Growth per cycle with two incomplete half-reactions: limits and scaling

1. The model

A flat surface carries n equivalent sites per unit area, each ending in a hydroxyl or an ethyl group. Dose A is diethylzinc, dose B is water, and the model reactions are

A: –OH + Zn(C₂H₅)₂ → –O–Zn–C₂H₅ + C₂H₆
B: –Zn–C₂H₅ + H₂O → –Zn–OH + C₂H₆

The results hold under these premises. The number of sites is conserved. Sites react independently and irreversibly. Each pulse supplies an ideal gas at constant pressure and temperature T. Purges separate the pulses and leave the surface unchanged.

Let g be the number of zinc atoms added per site in one cycle of the periodic state. Thickness is taken to be proportional to the zinc added, so the growth per cycle is G = g·G_sat, where G_sat belongs to full saturation.

2. Dimensional analysis

Molecules of mass m at pressure p strike the surface with the flux Φ = p/√(2πmk_BT), where k_B is Boltzmann's constant. A molecule reacts with probability s on an available site and is reflected from any other.

Predict: how many dimensionless numbers describe one pulse of length t?

The flux has dimension 1/(area × time) and n has dimension 1/area, so Φ, n and t form one independent group, Φt/n. The fraction f of sites still available obeys df/dt = −νf with ν = sΦ/n. The probability s thus joins the group as a factor, and one number per pulse suffices:

x = ν_A t_A,  y = ν_B t_B.

Integrating the rate law gives the fractions of their available sites that the two doses convert:

a = 1 − e^(−x),  b = 1 − e^(−y).  (1)

Doubling a pressure is therefore equivalent to doubling the length of that pulse. We take x and y to be positive.

3. The periodic state

Predict: is g equal to ab?

Let θ be the ethyl fraction just before dose A. This dose adds a(1 − θ) zinc atoms per site and raises the ethyl fraction to θ + a(1 − θ). Dose B leaves the fraction 1 − b of those groups in place, so the next cycle starts from

θ′ = a(1 − b) + rθ,  with r = (1 − a)(1 − b) = e^(−(x+y)).  (2)

Since r < 1, repeated cycles converge to the fixed point θ* = a(1 − b)/(1 − r). The hydroxyl fraction there is 1 − θ* = b/(a + b − ab), and multiplying by a gives

g = ab/(a + b − ab),  or  1/g = 1/a + 1/b − 1.  (3)

The product ab is the fraction of a fully hydroxylated surface that passes through both reactions in the first cycle. It misses the sites that wait in the ethyl state and react with a later water pulse. From (3),

ab/g = 1 − r,  (4)

and 1/g exceeds both 1/a and 1/b. Hence ab < g < min(a, b).

4. Both doses small

Predict: if two short pulses are both halved, does the growth fall to a half or to a quarter?

For x, y ≪ 1, insert the expansion 1/a = 1/x + 1/2 + x/12 + O(x³) and its counterpart for 1/b into (3). The two halves cancel the −1, leaving

1/g ≈ 1/x + 1/y + (x + y)/12 = (1/x + 1/y)(1 + xy/12).

Inverting,

g ≈ [xy/(x + y)]·(1 − xy/12).  (5)

At leading order the growth falls to a half, whereas ab ≈ xy would fall to a quarter. The reason lies in θ* ≈ x/(x + y): shrinking both doses together preserves the share of sites available to each.

5. Both doses large

Predict: do the two shortfalls from saturation add or multiply?

Write u = e^(−x) and v = e^(−y). Equation (3) becomes g = (1 − u)(1 − v)/(1 − uv), so

1 − g = (u + v − 2uv)/(1 − uv) ≈ u + v − 2uv  (6)

through second order in u and v. The shortfalls add at leading order. The smaller dose contributes the larger one, and the two exchange roles at x = y.

For equal doses, g = (1 − u)/(1 + u) = tanh(x/2). This behaves as x/2 − x³/24 for small x and as 1 − 2e^(−x) for large x. The leading asymptotes, x/2 and 1, cross at x = 2.

6. One dose varied, the other fixed

Predict: if growth stops rising as the diethylzinc pulse is lengthened, has it reached G_sat?

Since 1/a − 1 = 1/(eˣ − 1), equation (3) reads

1/g = 1/b + 1/(eˣ − 1).  (7)

For x ≪ b the second term dominates. Expanding with eˣ − 1 ≈ x + x²/2 gives

g ≈ x·[1 − (1/b − 1/2)x].

The initial slope is independent of the water dose, which enters through the correction. For eˣ − 1 ≫ b the first term dominates:

g ≈ b·[1 − b/(eˣ − 1)].

The plateau therefore lies at b·G_sat, below full saturation. The crossover occurs where the two terms of (7) are equal and g = b/2:

x½ = ln(1 + b).  (8)

For a weak water dose, x½ ≈ b − b²/2. For a strong one, x½ ≈ ln 2 − (1 − b)/2. A weak water dose thus lowers the plateau and brings its onset earlier, so a flat curve can appear while a is still small. Exchanging x with y and a with b gives the limits for a varied water dose.

7. How long the surface remembers

Predict: do short pulses reach the periodic state in fewer cycles or in more?

By (2), each cycle multiplies θ − θ* by r. Starting from a fully hydroxylated surface, the growth in cycle j is

g_j = g + (a − g)·r^(j−1).  (9)

The excess falls by a factor e over N = 1/(x + y) cycles, so short pulses need more cycles. The crossover x + y = 1 separates memory lasting many cycles from memory lost within one. The same sum controls (4): ab/g ≈ (x + y) − (x + y)²/2 for a small sum, ab/g = 1/2 at x + y = ln 2, and ab/g approaches 1 for a large sum.

8. Numbers for short diethylzinc and water pulses

Take T = 450 K, a pressure of 10 Pa for each gas, and molecular masses of 123.5 amu and 18.02 amu. Assume the model parameters n = 5 nm⁻², s_A = 0.001, s_B = 0.0001 and G_sat = 0.2 nm. The results below belong to this model.

The rates are ν_A = 22.4 s⁻¹ and ν_B = 5.85 s⁻¹. With equal pulse lengths t, water supplies the smaller dose, and (1) and (3) give:

t (ms) | x | y | g | ab | N
1 | 0.0224 | 0.00585 | 0.00464 | 1.29 × 10⁻⁴ | 35.5
10 | 0.224 | 0.0585 | 0.0463 | 0.0114 | 3.55
100 | 2.24 | 0.585 | 0.421 | 0.396 | 0.355
1000 | 22.4 | 5.85 | 0.997 | 0.997 | 0.0355

The memory crossover lies at t = 1/(ν_A + ν_B) = 35.5 ms. Reaching g = 0.99 takes t = 0.787 s, as the water term of (6) reproduces through t ≈ −ln(1 − g)/ν_B.

For 10 ms pulses, a = 0.200 and b = 0.0568. The leading term of (5) gives g ≈ 0.04638, its correction brings this to 0.04633, and (3) gives 0.04633. The growth starts at 0.0401 nm in the first cycle and settles to 0.00927 nm per cycle. The product ab would give 0.00228 nm, too small by a factor of 4.07.

Predict: which of these two pulses is it more useful to double?

By (8), the diethylzinc crossover lies at 2.47 ms, so the present pulse is already beyond it. Doubling that pulse raises the growth by 11 %, and lengthening it without bound leads to the plateau of 0.0114 nm per cycle. Doubling the water pulse instead raises the growth by 65 %, to 0.0153 nm per cycle, which lies above that plateau.

The diethylzinc pulse length t_A is varied in the plot, which shows G from (7) at the rates above for water pulses of t_B = 10, 20, 100 and 1000 ms. All curves start along the same line, G ≈ ν_A t_A G_sat, and level off at their own plateaus b·G_sat, earlier and lower for shorter water pulses. Every curve becomes flat, but only the longest water pulse brings the plateau close to G_sat = 0.2 nm.

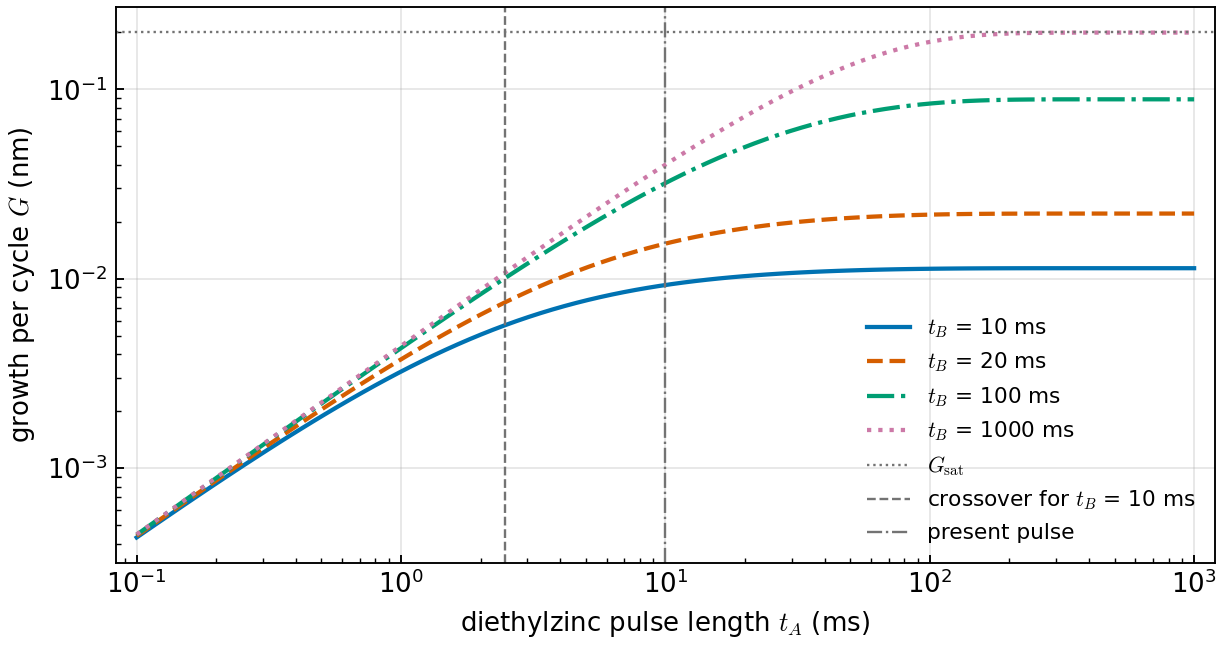

